Appendix. Equal line and space as a premise of contrast-independent linewidth skewness

1. Result and premise

Let a sinusoidal image be printed by a resist with a sharp dose threshold, and let the relative dose fluctuate normally with small standard deviation s. If the mean dose prints lines and spaces of equal width, the space width has skewness −6s and the line width has skewness +6s, to leading order in s. Neither the pitch nor the image contrast enters.

The premise examined here is the equality of line and space at the mean dose. A drift of the mean dose breaks it. The sections below locate the premise in the derivation, derive the correction for a drifted mean, and evaluate it for two-beam interference lithography at 266 nm with a dose drift of 5 percent.

2. Image, threshold and conventions

Two plane waves of wavelength λ meet the resist from a medium of refractive index one, at angles +φ and −φ to the surface normal. Their electric fields are perpendicular to the plane of incidence and have real amplitudes A₁ and A₂. Along the surface coordinate x the intensity is

|A₁ exp(iκx) + A₂ exp(−iκx)|² = (A₁² + A₂²)[1 + V cos(2κx)], κ = 2π sin φ/λ,

with contrast V = A₁A₂/[(A₁² + A₂²)/2]. The pitch is p = π/κ = λ/(2 sin φ), and the image is sinusoidal with 0 < V ≤ 1.

The resist is positive and clears wherever the local dose exceeds a fixed threshold. Diffusion in the resist and variation of the image with depth are left out of the model. Let D be the exposure dose divided by the dose at which the mean intensity of the image just reaches the threshold. The resist then clears where

D[1 + V cos(2πx/p)] > 1.

The cleared space is centred on the bright fringe at x = 0 and has edges at x = ±w/2. With the edge phase θ = πw/p, the space width w follows from

V cos θ = 1/D − 1.     (1)

At D = 1 this gives θ = π/2 and w = p/2, so line and space are equal. The line width is p − w; its fluctuations are those of w with the sign reversed, and so is its skewness.

The mean dose is written D = 1 + Δ, where Δ is the drift. A single exposure has dose D(1 + ε), where ε is normal with mean zero and standard deviation s. The statistics are taken over exposures at one fixed value of Δ. The normal law is restricted to a fixed interval around ε = 0 in which every dose prints two edges; the weight cut off falls faster than any power of s as s → 0.

3. From dose noise to skewness

Expand the edge phase in the relative dose error:

θ(D(1 + ε)) = θ(D) + a(ε + bε² + …), a = Dθ′, b = Dθ″/(2θ′),     (2)

where primes denote derivatives with respect to D.

For the quadratic part, the fluctuation about the mean is a[ε + b(ε² − s²)]. The normal moments ⟨ε²⟩ = s² and ⟨ε⁴⟩ = 3s⁴ give the third central moment

a³ · 3b⟨ε²(ε² − s²)⟩ = 6a³bs⁴

at lowest order. The variance is a²s² at lowest order.

Higher terms of the expansion do not change these two leading terms. Because ε and −ε are equally probable, the central moments contain even powers of s. The next contributions are therefore of order s⁶ in the third moment and s⁴ in the variance. Dividing the third moment by the variance to the power 3/2, with a > 0, gives

skewness of w = 6bs + O(s³).     (3)

The pitch converts θ to w by the constant factor p/π and cancels. The slope a cancels as well. What remains is b, half the ratio of the second derivative of the width to its first derivative, both taken with respect to the relative dose.

4. Where the premise enters

Differentiating equation (1) with respect to D gives −V sin θ · θ′ = −1/D², hence

θ′ = 1/(V D² sin θ).

The logarithmic derivative of this expression is

θ″/θ′ = −2/D − θ′ cot θ,

and therefore

b = −1 − ½ cos θ/(VD sin²θ).     (4)

The two terms have separate origins. The term −1 comes from the reciprocal 1/D in the threshold condition and contains no property of the image. The second term comes from the curvature of the cosine at the printed edge, and it contains the contrast.

Equal line and space puts the edge at θ = π/2. This is the inflection point of the image, where cos θ = 0. The second term then vanishes for every contrast, b = −1, and equation (3) gives −6s for the space and +6s for the line. Contrast independence thus rests on the position of the edge at the inflection point.

5. The correction for a drifted mean dose

For D = 1 + Δ, equation (1) gives cos θ = −Δ/[V(1 + Δ)]. Hence

V²(1 + Δ)² sin²θ = V²(1 + Δ)² − Δ².

Inserting both relations in equation (4) yields b = −(1 − K), with

K = Δ/{2[V²(1 + Δ)² − Δ²]}.     (5)

The skewnesses become

space: −6s(1 − K), line: +6s(1 − K),     (6)

to leading order in s at fixed Δ. The condition for an edge with finite slope is V(1 + Δ) > |Δ|, which makes the bracket in equation (5) positive.

Expansion in the drift gives

K = ½Δ/V² − Δ²/V² + O(Δ³).     (7)

The first correction to the space skewness is therefore +3sΔ/V², and that to the line skewness is −3sΔ/V². An upward drift reduces the magnitude of both skewnesses while K < 1, and a downward drift increases it. The second-order term has the same sign for both directions of drift, so equal drifts up and down do not produce equal and opposite changes.

The correction can also be written in terms of the printed width. Let w₀ be the space width at the mean dose and δ = π(w₀ − p/2)/p the phase offset of the edge from the inflection point. Then θ = π/2 + δ and 1/D = 1 − V sin δ, so that

K = ½ sin δ (1 − V sin δ)/(V cos²δ) = ½δ/V + O(δ²).     (8)

At a given small width offset the leading correction scales as 1/V. At a given small dose drift it scales as 1/V², because the width offset produced by the drift itself scales as 1/V.

6. Size for interference lithography at 266 nm

The drift is taken as Δ = +5 percent of the dose that prints equal line and space. The model uses an assumed pitch of 200 nm, an assumed contrast V = 0.5 and an assumed noise s of 1 percent about the drifted mean. The pitch requires φ = 41.7°. The contrast corresponds to an amplitude ratio of the weaker to the stronger beam of [1 − √(1 − V²)]/V = 0.268.

The drift widens the space at the mean dose from 100 nm to 106.1 nm. The standard deviation of the width, to leading order, is

(p/π)s/(V D sin θ) = 1.22 nm.

The correction to the skewness follows in three steps:

First-order term: ½Δ/V² = 10 percent.
Full dependence on drift, equation (5): K = 9.15 percent.
Space skewness: −0.0600 without drift, −0.0545 with drift.

The line skewness has the same magnitudes with positive sign. The change caused by the drift is 0.00549 in the space skewness.

Equation (6) neglects terms of order s³. Their size follows from integrating equation (1) over the normal law without expanding it, with the interval for ε extending eight standard deviations to either side. The space skewness is then −0.06013 without drift and −0.05461 with drift, a change of 0.00552. In both cases the deviation from the leading-order value is less than one tenth of the drift correction.

The dependence on contrast is shown by three further assumed values of V. Each row gives the first-order size ½Δ/V², the reduction of the skewness magnitude for a drift of +5 percent, and its increase for a drift of −5 percent. All entries after the contrast are in percent of 6s.

V | first order | reduction, upward drift | increase, downward drift
0.9 | 3.09 | 2.81 | 3.43
0.7 | 5.10 | 4.65 | 5.69
0.5 | 10 | 9.15 | 11.2
0.3 | 27.8 | 25.8 | 31.8

These values contain neither the pitch nor the noise level. At the assumed pitch the wavelength sets the beam angle φ and leaves the relative correction unchanged.

The curves for all four contrasts meet at −1 where the drift is zero, and they separate on either side, with the steepest curve at the lowest contrast. Plotted against the drift Δ is the leading-order space skewness divided by 6s, which is −(1 − K) with K from equation (5), at fixed V = 0.9, 0.7, 0.5 and 0.3.

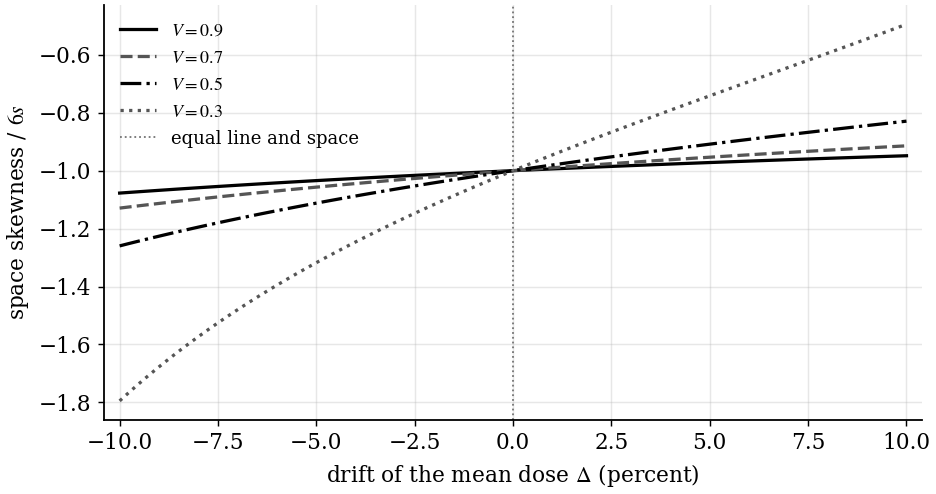

7. Contrast needed to keep the simple result

Suppose the skewness may deviate from ±6s by a fraction τ of its magnitude. Setting |K| = τ in equation (5) and solving for the contrast gives

V = √[Δ² + |Δ|/(2τ)]/(1 + Δ).     (9)

Since |K| falls as V rises, this value is the lower limit on the contrast. For drifts of equal size in both directions, the downward drift sets the stricter limit because its denominator is smaller. With an assumed tolerance τ of 5 percent and a drift of ±5 percent, the limit is V = 0.746.

For upward drift, τ = 1 marks the contrast at which the leading skewness vanishes. At Δ = +5 percent this is V = 0.158. Below it, and above the limit V = Δ/(1 + Δ) = 0.0476 at which the edge is lost, the curvature of the image outweighs the reciprocal dose term. The leading skewness of the space is then positive and that of the line negative. For downward drift K is negative, so the leading skewnesses keep the signs they have at equal line and space.

The contrast-independent values ±6s thus belong to the inflection point of the image. A mean dose displaced by Δ adds the contrast-dependent fraction −½Δ/V² at first order, and equation (5) gives the full dependence on drift at leading order in the noise.